# What is the truncation error of the three-point Laplacian on a geometric grid?

I am solving a diffusion equation for a boron tail in silicon. To reach deep into the wafer with few nodes, I let the mesh spacing grow by a constant ratio from cell to cell. On a uniform mesh the three-point formula for $u''$ is second order. What is its error when the left and right spacings differ, with sign and prefactor? Do I keep second order if I refine the geometric mesh?

---

## Answer

For left spacing $a$ and right spacing $b$, the error is

$$
E=\frac{b-a}{3}\,u'''+\frac{a^2-ab+b^2}{12}\,u''''+O(h^3),\qquad h=\max(a,b).
$$

Where $u'''\neq 0$, the formula is second order if and only if $b-a=O(h^2)$. If every cell of a geometric mesh is divided into equal subcells, the original nodes fail this condition. If the cells are subdivided geometrically, the original nodes meet it. The derivation follows.

### Premises and conventions

The nodes are $x-a$, $x$ and $x+b$, with $a,b>0$. The function $u$ has four continuous derivatives near $x$. Derivatives without an argument are taken at $x$. The three-point formula is the difference of the two cell slopes, divided by the distance $(a+b)/2$ between the cell midpoints:

$$
\Delta_h u=\frac{2}{a+b}\left[\frac{u(x+b)-u(x)}{b}-\frac{u(x)-u(x-a)}{a}\right].
$$

The local truncation error is $E=\Delta_h u-u''(x)$, with the values of $u$ itself at the nodes. It measures the defect of the formula, which is a different quantity from the error of a computed solution.

### Step 1: the formula is a weighted mean of $u''$

Define the hat function

$$
\varphi(s)=\begin{cases}1+s/a, & -a\le s\le 0,\\ 1-s/b, & 0\le s\le b.\end{cases}
$$

Integration by parts on the right cell gives

$$
\int_0^b\left(1-\frac sb\right)u''(x+s)\,ds=-u'(x)+\frac1b\int_0^b u'(x+s)\,ds=-u'(x)+\frac{u(x+b)-u(x)}{b}.
$$

On the left cell it gives

$$
\int_{-a}^0\left(1+\frac sa\right)u''(x+s)\,ds=u'(x)-\frac{u(x)-u(x-a)}{a}.
$$

In the sum the two terms $u'(x)$ cancel, and what remains is the bracket in $\Delta_h u$. Hence

$$
\Delta_h u=\frac{2}{a+b}\int_{-a}^{b}\varphi(s)\,u''(x+s)\,ds .
$$

The hat is nonnegative and has area $(a+b)/2$, so the weights integrate to 1.

### Step 2: the moments of the weight

Let $m_n$ be the weighted mean of $s^n$. The right cell contributes

$$
\int_0^b s^n\left(1-\frac sb\right)ds=b^{n+1}\left(\frac1{n+1}-\frac1{n+2}\right)=\frac{b^{n+1}}{(n+1)(n+2)}.
$$

The substitution $s\to-s$ turns the left cell into the same integral with $b$ replaced by $a$ and a factor $(-1)^n$. Therefore

$$
m_n=\frac{2\left[b^{n+1}+(-1)^n a^{n+1}\right]}{(n+1)(n+2)(a+b)} .
$$

Since $b^2-a^2=(b-a)(a+b)$ and $a^3+b^3=(a+b)(a^2-ab+b^2)$, the first three moments are

$$
m_0=1,\qquad m_1=\frac{b-a}{3},\qquad m_2=\frac{a^2-ab+b^2}{6}.
$$

### Step 3: the error with its remainder

Taylor's theorem applied to $u''$ gives, for some $\xi_s$ between $x$ and $x+s$,

$$
u''(x+s)=u''+s\,u'''+\frac{s^2}{2}\,u''''(\xi_s).
$$

Take the weighted mean of both sides. The first term gives $u''$ and the second gives $m_1u'''$. In the third, $s^2\varphi(s)$ is nonnegative, so the mean lies between $m_2/2$ times the minimum and $m_2/2$ times the maximum of $u''''$ on the stencil. By the intermediate value theorem there is a point $\eta$ in $[x-a,x+b]$ with

$$
\boxed{E=\frac{b-a}{3}\,u'''(x)+\frac{a^2-ab+b^2}{12}\,u''''(\eta)}
$$

If $u$ has five continuous derivatives, carry the Taylor expansion one term further. Its remainder is at most $|s|^3M_5/6$, where $M_5$ is the maximum of $|u^{(5)}|$ on the stencil. Since $|s|\le h$, its weighted mean is at most $h^3M_5/6$. This gives the expansion at the top, with $u''''$ evaluated at $x$.

The first moment also explains the first-order term. The weight has its centroid at $x+(b-a)/3$, so $\Delta_h u$ equals $u''$ at that point up to $O(h^2)$. On unequal cells, the formula is assigned to a node that is not its centroid.

Different weights on the same nodes do not help if quadratics are still to be differentiated without error. For weights $w_-,w_0,w_+$ this requires

$$
w_-+w_0+w_+=0,\qquad -aw_-+bw_+=0,\qquad a^2w_-+b^2w_+=2.
$$

The unique solution is

$$
w_-=\frac{2}{a(a+b)},\qquad w_0=-\frac{2}{ab},\qquad w_+=\frac{2}{b(a+b)},
$$

which is $\Delta_h$ again.

### Step 4: the condition for second order

Let $\ell$ be the smaller spacing. Then $a^2-ab+b^2=h^2-\ell(h-\ell)\le h^2$, and the boxed result gives

$$
\left|E-\frac{b-a}{3}u'''(x)\right|\le\frac{h^2}{12}M_4,
$$

where $M_4$ bounds $|u''''|$ near $x$. Now let $h\to0$ at fixed $x$.

- If $u'''(x)\neq0$, then $E=O(h^2)$ if and only if $b-a=O(h^2)$.
- If $u'''(x)=0$, then $E=O(h^2)$ for any ratio of the spacings.

### Step 5: two ways to refine a geometric mesh

Let $x$ be a node of the original mesh, with $b=ra$ and a ratio $r>1$.

**Equal subdivision.** Divide every original cell into $N$ equal subcells. The subcells that touch $x$ have the lengths $a/N$ and $b/N$, so the ratio of the spacings at $x$ stays $r$. The larger spacing is $h=b/N$, and the difference of the spacings is $(1-1/r)h$. Thus

$$
\frac{E}{h}\to\frac{1}{3}\left(1-\frac1r\right)u'''(x).
$$

At the original nodes the error is first order where $u'''\neq0$.

**Geometric subdivision.** Divide every original cell into $N$ subcells whose lengths grow by $q=r^{1/N}$. Let $a_N$ and $b_N$ be the subcells that touch $x$. The subcells must fill their parent cells:

$$
a_N\left(1+q^{-1}+\dots+q^{-(N-1)}\right)=a,\qquad b_N\left(1+q+\dots+q^{N-1}\right)=ra.
$$

Summing the geometric series with $q^N=r$ gives

$$
a_N=\frac{ar(q-1)}{q(r-1)},\qquad b_N=\frac{ar(q-1)}{r-1}=q\,a_N .
$$

Their difference is

$$
b_N-a_N=\frac{ar}{r-1}\,\frac{(q-1)^2}{q}=\frac{4ar}{r-1}\sinh^2\!\left(\frac{\ln r}{2N}\right).
$$

For large $N$ this behaves as $ar(\ln r)^2/[(r-1)N^2]$, while $h=b_N$ behaves as $ar\ln r/[(r-1)N]$. Hence

$$
\frac{b_N-a_N}{h^2}\to\frac{r-1}{ra}.
$$

The difference is $O(h^2)$, so the error is second order. The mesh stays geometric, but its ratio tends to 1 as it is refined.

### Numerical illustration: a boron tail

Model the boron profile in silicon by linear diffusion with a constant diffusivity $D$, a fixed dose and no flux through the surface $x=0$. An initially thin surface layer then spreads as

$$
C(x,t)=C_s(t)\,e^{-x^2/\lambda^2},\qquad \lambda=2\sqrt{Dt},\qquad C_s\propto t^{-1/2}.
$$

This profile satisfies $\partial_tC=D\,\partial_x^2C$. With $z=x/\lambda$, its derivatives are

$$
C''=\frac{4z^2-2}{\lambda^2}C,\qquad C'''=-\frac{8z^3-12z}{\lambda^3}C,\qquad C''''=\frac{16z^4-48z^2+12}{\lambda^4}C .
$$

The first two terms of the relative error are therefore

$$
\frac{E}{C''}\approx-\frac{b-a}{3\lambda}\,\frac{8z^3-12z}{4z^2-2}+\frac{a^2-ab+b^2}{12\lambda^2}\,\frac{16z^4-48z^2+12}{4z^2-2}.
$$

For $z^2>3/2$, $C''$ is positive and $C'''$ is negative. A spacing that grows into the tail then makes the leading term negative.

The assumed diffusivity is 10⁻¹⁴ cm²/s and the assumed surface concentration at the chosen time is 10¹⁸ cm⁻³. After 2500 s, $\lambda$ is 100 nm. The geometric part of the mesh begins at a depth of 180 nm with a first cell of 8 nm and a ratio of 1.5. The node after two cells lies at 200 nm, with $a$ equal to 12 nm and $b$ equal to 18 nm.

At this node:

- The $u'''$ term contributes −5.71 %.
- The $u''''$ term contributes 1.14 %.
- Their sum is −4.57 %.
- Direct insertion of the profile into $\Delta_h$ gives −4.58 %.

The model's rate $\partial_tC=DC''$ is 2.56 × 10¹³ cm⁻³ s⁻¹, whereas the three-point formula gives 2.45 × 10¹³ cm⁻³ s⁻¹. The formula makes the tail fill too slowly at this node and instant.

Both refinements, evaluated by direct insertion at the same node, give these relative errors:

| $N$ | equal subdivision, % | geometric subdivision, % |
|---:|---:|---:|
| 1 | −4.58 | −4.58 |
| 2 | −2.57 | −1.16 |
| 4 | −1.36 | −0.292 |
| 8 | −0.696 | −0.0730 |

From $N=4$ to $N=8$ the error falls by a factor of 1.95 under equal subdivision and by a factor of 4.00 under geometric subdivision. These factors are close to the values 2 and 4 that belong to first and second order. To keep second order in this tail, subdivide the cells so that the ratio goes from $r$ to $\sqrt r$ each time $N$ doubles.

Equal and geometric subdivision are compared here by the size of their relative error at the node 200 nm deep, plotted against $N$ on logarithmic axes, with $\lambda$ fixed at 100 nm and the original spacings at 12 nm and 18 nm. Both curves, drawn with $N$ as a continuous variable, start from the same error at $N=1$, but the geometric one falls about twice as steeply, so the gap between them widens with every refinement.

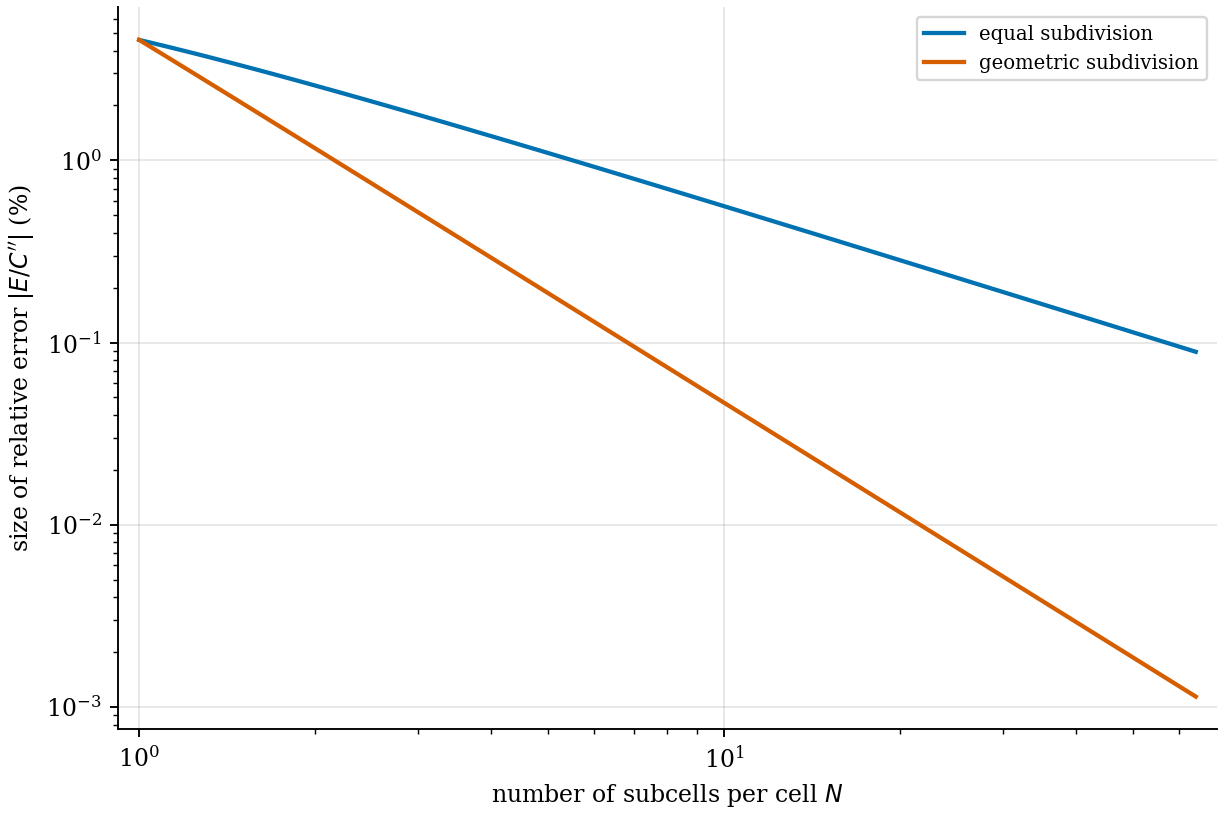

